# Appendix: Response of the probability of untreated NF₃ emission to changes in abatement and interlocks

## A.1 Model and question

A model exhaust line carries unconsumed nitrogen trifluoride from a chamber clean to a primary abatement unit. A bypass branches off upstream. If the primary unit fails, a changeover channel sends its flow to a standby unit. If the bypass valve is open, an interlock blocks the bypass. One controller operates both protections.

The top event, of probability $P_\mathrm{top}$, is that untreated NF₃ leaves the line during a given clean. Each component keeps its state throughout the clean, and the basic events are independent. Their probabilities are assumed parameters, so all numerical results belong to this model.

| Event | Meaning | Assumed probability per clean |
|---|---|---|
| $A$ | primary abatement failed | $a$ = 0.02 |
| $B$ | bypass valve open | $b$ = 0.01 |
| $D$ | changeover channel failed | $d$ = 0.03 |
| $Z$ | bypass interlock failed | $z$ = 0.03 |
| $L$ | controller failed | $\ell$ = 0.01 |

Emission occurs when $A$ coincides with $D$ or $L$, or when $B$ coincides with $Z$ or $L$.

**Question.** In which direction, and by how much, does $P_\mathrm{top}$ move under each of these changes, made one at a time?

1. The failure probability of the primary unit doubles.
2. An identical, independent controller is added, and either controller suffices.
3. The bypass interlock is defeated, so that $z=1$.
4. A single channel $M$, which shuts off the NF₃ supply on either fault through the same controller, replaces both channels. Its failure probability is $d=z$.
5. An independent power failure $C$, of assumed probability $c$ = 0.001, disables the primary unit and the changeover channel together.

## A.2 The bound

Let $x_i=1$ if basic event $i$ occurs, with probability $q_i$, and $x_i=0$ otherwise. The tree is taken to be coherent: an additional failure cannot remove the top event. A minimal cut set $K_j$ is a set of basic events that together cause the top event, while no proper subset does. Independence gives its probability as $P_j=\prod_{i\in K_j}q_i$.

The function $N_j=1-\prod_{i\in K_j}x_i$ equals 1 when cut set $j$ is incomplete and 0 otherwise. With $\mathrm E$ denoting expectation,

$$1-P_\mathrm{top}=\mathrm E\Big[\prod_j N_j\Big].$$

For two non-increasing functions $f$ and $g$ of one binary variable with failure probability $q$,

$$\mathrm E[fg]-\mathrm E[f]\,\mathrm E[g]=q(1-q)\,[f(1)-f(0)]\,[g(1)-g(0)]\ge 0 .$$

For several independent variables, apply this to the last one with the others fixed. The averages of $f$ and $g$ over that variable are non-increasing in the remaining ones, so induction gives $\mathrm E[fg]\ge \mathrm E[f]\,\mathrm E[g]$, which is Harris's inequality.

Each $N_j$ is non-negative and non-increasing, and so is any product of them. Removing one factor at a time gives $1-P_\mathrm{top}\ge\prod_j(1-P_j)$. In addition, $1-\prod_j(1-P_j)=\sum_jP_j\prod_{k<j}(1-P_k)$, in which each product is at most 1. Hence

$$P_\mathrm{top}\le U\equiv 1-\prod_j(1-P_j)\le S\equiv\sum_jP_j. \tag{1}$$

If no two cut sets share a basic event, the $N_j$ are independent and $P_\mathrm{top}=U$.

For a lower bound, let $r$ count the complete cut sets. The quantity $r-r(r-1)/2$ vanishes at $r=0$ and is at most 1 for integers $r\ge1$. Its expectation gives

$$P_\mathrm{top}\ge S-R,\qquad R=\sum_{j<k}\ \prod_{i\in K_j\cup K_k}q_i. \tag{2}$$

## A.3 Base state

The minimal cut sets are $\{A,D\}$, $\{A,L\}$, $\{B,Z\}$ and $\{B,L\}$. Thus

$$S=a(d+\ell)+b(z+\ell),$$

$$U=1-(1-ad)(1-a\ell)(1-bz)(1-b\ell),$$

$$R=\ell(ad+bz+ab)+ab(dz+d\ell+z\ell).$$

With the controller failed, either $A$ or $B$ causes emission. With the controller working, the two independent pairs $\{A,D\}$ and $\{B,Z\}$ remain. Therefore

$$P_\mathrm{top}=\ell(a+b-ab)+(1-\ell)(ad+bz-abdz). \tag{3}$$

In ascending order, $S-R$ = 0.0011887, $P_\mathrm{top}$ = 0.0011888, $U$ = 0.0011995 and $S$ = 0.0012000. The bound $U$ exceeds $P_\mathrm{top}$ by 0.90 %.

## A.4 Prediction by reasoning

Primes mark the changed system, and $\Delta$ means changed minus base value. Let $f_i$ be the fraction of $S$ carried by the cut sets containing event $i$. Multiplying $q_i$ by $\kappa$ multiplies those terms by $\kappa$ and leaves the rest unchanged:

$$\frac{\Delta S}{S}=(\kappa-1)f_i. \tag{4}$$

Applying (1) and (2) to both systems gives

$$\Delta S-R'\le\Delta P_\mathrm{top}\le\Delta S+R. \tag{5}$$

The sum therefore fixes the sign of the response whenever this interval excludes zero.

**Change 1.** Here $\kappa=2$, and $A$ carries the share $f_A=a(d+\ell)/S$. The prediction is a rise of 66.7 %. It falls short of a doubling because the bypass cut sets are untouched.

**Change 2.** Both controllers must fail, so $\ell$ becomes $\ell^2$ and $\kappa=\ell$. With $f_L=\ell(a+b)/S$, the prediction is a fall of $(1-\ell)f_L$ = 24.8 %.

**Change 3.** Event $B$ now causes emission by itself. The cut set $\{B\}$ replaces $\{B,Z\}$, and $\{B,L\}$ ceases to be minimal. Then $\Delta S=b(1-z-\ell)$, which predicts a rise by a factor of 9.

**Change 4.** The four cut-set probabilities keep their values, so $\Delta S=\Delta U=0$ and (5) leaves the sign open. The conditional emission probability changes when $A$ and $B$ both occur and the controller works. In that state it was $2d-d^2$, because either of two channels could fail, and it is now $d$. The probability of emission falls:

$$\Delta P_\mathrm{top}=-ab(1-\ell)\,d(1-d). \tag{6}$$

**Change 5.** The new cut set $\{C\}$ adds $c$ to $S$, a predicted rise of 83.3 %. Although $c<a$, this exceeds the effect of change 1, where the increment $a$ is multiplied by $d+\ell$.

## A.5 Calculation

Equation (3) is linear in each probability separately, with slopes

$$I_A=\frac{\partial P_\mathrm{top}}{\partial a}=\ell(1-b)+(1-\ell)\,d\,(1-bz),$$

$$I_L=\frac{\partial P_\mathrm{top}}{\partial \ell}=(a+b-ab)-(ad+bz-abdz).$$

For change 1, $\Delta P_\mathrm{top}=aI_A$ = 7.92 × 10⁻⁴, inside the interval (5), which runs from 7.80 × 10⁻⁴ to 8.11 × 10⁻⁴. For change 2, $\Delta P_\mathrm{top}=-\ell(1-\ell)I_L$ = −2.861 × 10⁻⁴, inside the interval from −2.973 × 10⁻⁴ to −2.857 × 10⁻⁴. In both cases $U'$ follows by substituting the new probability.

For change 3, the three remaining cut sets give

$$P_\mathrm{top}'=b+(1-b)\,a\,(d+\ell-d\ell),\qquad U'=1-(1-b)(1-ad)(1-a\ell).$$

For change 4, emission requires $A$ or $B$, together with $M$ or $L$:

$$P_\mathrm{top}'=(a+b-ab)(d+\ell-d\ell).$$

Subtracting (3) with $z=d$ reproduces (6).

For change 5, the new cut set shares no event with the others, so

$$P_\mathrm{top}'=c+(1-c)P_\mathrm{top},\qquad U'=c+(1-c)U.$$

| Change | Predicted $\Delta S/S$ (%) | $U'$ | $\Delta U/U$ (%) | $P_\mathrm{top}'$ | $\Delta P_\mathrm{top}/P_\mathrm{top}$ (%) |
|---|---|---|---|---|---|
| 1. Doubled $a$ | 66.7 | 0.0019989 | 66.6 | 0.0019806 | 66.6 |
| 2. Second controller | -24.8 | 9.0282 × 10⁻⁴ | -24.7 | 9.0271 × 10⁻⁴ | -24.1 |
| 3. Interlock defeated | 800.0 | 0.010792 | 799.7 | 0.010786 | 807.3 |
| 4. Single channel | 0 | 0.0011995 | 0 | 0.0011831 | -0.48 |
| 5. Shared power failure | 83.3 | 0.0021983 | 83.3 | 0.0021876 | 84.0 |

## A.6 Consequences

In all five cases $P_\mathrm{top}'<U'$, and the predicted ratio $S'/S$ lies within 1 % of $P_\mathrm{top}'/P_\mathrm{top}$. Defeating the bypass interlock produces the largest rise.

The controller failure probability $\ell$ is varied in the figure, which shows the exact emission probability at fixed $a$ = 0.02, $b$ = 0.01, $d=z$ = 0.03 and $c$ = 0.001 for the base state and for each change except change 4, whose curve would be indistinguishable from the base curve. As $\ell$ falls, the base curve levels off at 9.00 × 10⁻⁴, a floor that the system with a second controller nearly reaches at the assumed $\ell$ = 0.01. The ranking of the rises depends on $\ell$: as the controller becomes less reliable, doubling $a$ overtakes first the shared power failure and then the defeated interlock.

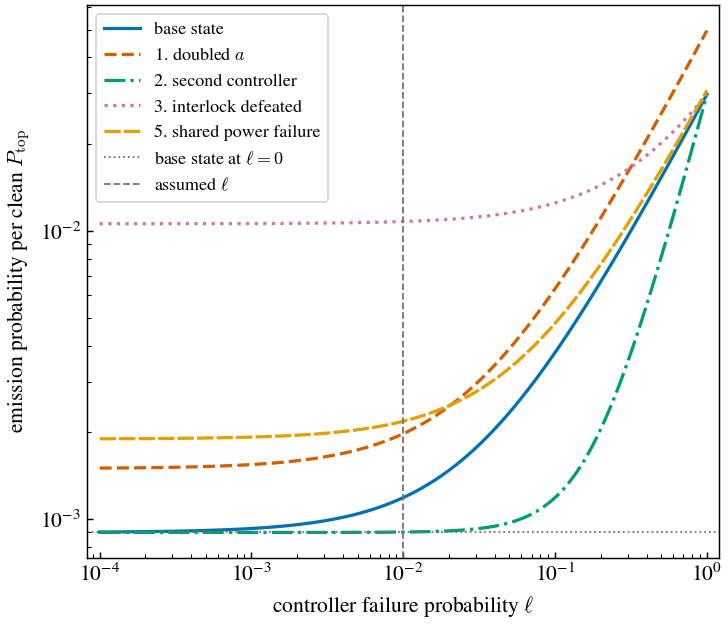

A change in the upper bound is not itself an upper bound on the change. For the second controller, $\Delta U$ = −2.967 × 10⁻⁴ lies below $\Delta P_\mathrm{top}$, so the bound overstates the benefit. For the defeated interlock, the bound grows by a factor of 9.00, while the probability grows by the larger factor 9.07.

At $\ell=0$ the surviving cut sets $\{A,D\}$ and $\{B,Z\}$ are disjoint, and the first bound in (1) becomes an equality: $P_\mathrm{top}=U=ad+bz-abdz$ = 8.9982 × 10⁻⁴. Since $I_L>0$, no improvement of the controller alone can lower the emission probability by more than 24.3 %. The second controller already removes 24.1 %.